\section{Si I to Si II under [001] load: a two-state model}

Differential compression $t$ along [001] lowers the mean pressure at which diamond-structure silicon (Si I) and its $\beta$-tin form (Si II) coexist. To first order,
\begin{equation}
P_t(t)=P_t(0)-\frac{2t}{3}\,\frac{e_a-e_c}{|2e_a+e_c|},
\label{eq:general}
\end{equation}
where $e_a$ and $e_c$ are the transformation strains, small and with $2e_a+e_c<0$. Strains are positive for extension, and $P$, $p$ and $t$ are positive for compression. Two rigid states give this form exactly once $e_a$ is suitably redefined.

\subsection{The path}

Both structures fit the tetragonal cell of space group $I4_1/amd$, with atoms at $(0,0,0)$, $(0,\frac12,\frac14)$, $(\frac12,0,\frac34)$ and $(\frac12,\frac12,\frac12)$. The $c$ axis is the cubic [001] direction. The atom at the origin has four neighbours at distance $d_1$ and two at distance $d_2$:
\begin{equation}
d_1^2=\frac{a^2}{4}+\frac{c^2}{16},\qquad d_2=c .
\end{equation}
Scalar products between the four short bonds are $-a^2/4+c^2/16$ or $-c^2/16$. They are equal, and the bonds tetrahedral, at $c/a=\sqrt2$: this is diamond. All six distances agree ($d_1=d_2$) at $c/a=\sqrt{4/15}$, which is 0.516.

\subsection{The model}

State I is diamond, with cell edges $a_0$, $c_0$ and volume $V_0$. State II is placed at the six-neighbour point, with volume $vV_0$ and an assumed ratio $v=$ 0.78. With $\lambda_a=a/a_0$ and $\lambda_c=c/c_0$, the conditions $\lambda_a^2\lambda_c=v$ and $\lambda_c/\lambda_a=\sqrt{2/15}$ give
\begin{equation}
\lambda_a=\left(v\sqrt{15/2}\right)^{1/3},\qquad
\lambda_c=\left(2v/15\right)^{1/3},
\end{equation}
that is, 1.29 and 0.470.

A fluid at pressure $p$ acts on all faces. A piston adds a constant force $ta_0^2$ on the $c$ face, so $t$ is the differential stress in state I. Let $wV_0$ be the Helmholtz free energy of II minus that of I at the fixed temperature. Including the potential energy of the loads, the Gibbs free energies differ by
\begin{equation}
\frac{G_{II}-G_I}{V_0}=w-p(1-v)-t(1-\lambda_c).
\label{eq:H}
\end{equation}
The states coexist where this vanishes, so the work done by the loads equals $wV_0$. At $t=0$ this gives $w=P_t(0)(1-v)$.

\subsection{Closed solution}

The mean pressure in state I is $P=p+t/3$. Setting Eq.~(\ref{eq:H}) to zero yields
\begin{equation}
P_t(t)=P_t(0)-t\left[\frac{1-\lambda_c}{1-v}-\frac13\right].
\label{eq:exact}
\end{equation}
Now define $e_c=\lambda_c-1$ and
\begin{equation}
\tilde e_a=\tfrac12\lambda_c(\lambda_a^2-1),
\qquad 2\tilde e_a+e_c=v-1 .
\end{equation}
Substitution turns Eq.~(\ref{eq:exact}) into
\begin{equation}
P_t(t)=P_t(0)-\frac{2t}{3}\,\frac{\tilde e_a-e_c}{|2\tilde e_a+e_c|}.
\label{eq:same}
\end{equation}
This is the form of Eq.~(\ref{eq:general}), now valid for finite strains of the rigid states.

For the chosen state II the coefficient of $-t$ is 2.07. With an assumed $P_t(0)$ of 12 GPa, a differential stress of 1 GPa lowers the mean transition pressure to 9.93 GPa. Under purely uniaxial load, $p=0$, coexistence is reached at
\begin{equation}
t^*=P_t(0)\,\frac{1-v}{1-\lambda_c},
\end{equation}
or 4.98 GPa, where the mean pressure is 1.66 GPa.

The coexistence line falls linearly with $t$ and meets the rising line of purely uniaxial load, $P=t/3$, at $t^*$. Both are drawn as mean pressure against differential stress for the rigid states, with $v=$ 0.78 and $P_t(0)=$ 12 GPa held fixed. Si II is favoured above the coexistence line, and points below the uniaxial line would need a negative fluid pressure.

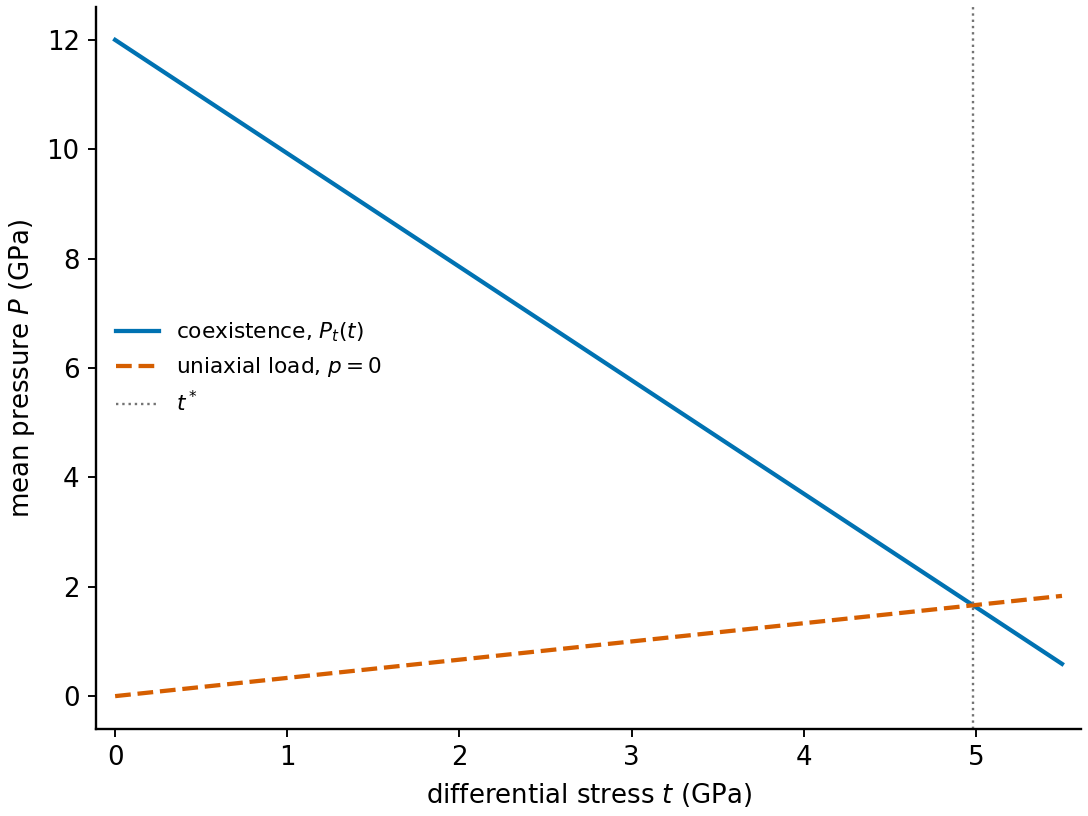

\subsection{Comparison with the general statement}

For small strains the work criterion is $\sigma:e=\mathrm{const}$, with $\sigma=-\mathrm{diag}(P-t/3,\,P-t/3,\,P+2t/3)$:
\begin{equation}
-P(2e_a+e_c)+\frac{2t}{3}(e_a-e_c)=\mathrm{const}.
\end{equation}
Solving for $P$ gives Eq.~(\ref{eq:general}). The model agrees in this limit, because $\tilde e_a=e_a$ to first order when $e_a=\lambda_a-1$. The table compares the coefficients of $-t$. Its first two rows are made-up strain pairs.

\begin{tabular}{cccc}
$e_a$ & $e_c$ & Eq.~(\ref{eq:same}) & Eq.~(\ref{eq:general})\\
\hline
0.01 & $-$0.03 & 2.52 & 2.67\\
0.001 & $-$0.003 & 2.65 & 2.67\\
0.288 & $-$0.530 & 2.07 & not applicable
\end{tabular}

In the last row, the Si I to Si II path of the model, $2e_a+e_c$ is $+$0.0460, although the volume falls by 22.0 percent. The small-strain premise fails there, so use Eq.~(\ref{eq:same}).

\subsection{Letting diamond deform}

``First order'' also refers to $t$. To see this, let state I change shape at fixed volume, with height $c_0(1+e)$ and energy density $\frac34(C_{11}-C_{12})e^2$. Take $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (compiled values, Oses 2018), assumed independent of pressure. Minimising this energy plus the piston term $te$ gives $e=-2t/[3(C_{11}-C_{12})]$ and lowers $G_I/V_0$ by $t^2/[3(C_{11}-C_{12})]$. The fluid pressure at coexistence becomes
\begin{equation}
p_t=P_t(0)-t\,\frac{1-\lambda_c}{1-v}+\frac{t^2}{3(C_{11}-C_{12})(1-v)} .
\end{equation}
The last term is 0.0149 GPa at $t=$ 1 GPa. It is quadratic in $t$, and since $e$ is proportional to $t$, the mean pressure is still $p+t/3$ to first order. The initial slope of $P_t(t)$ is therefore that of the rigid model.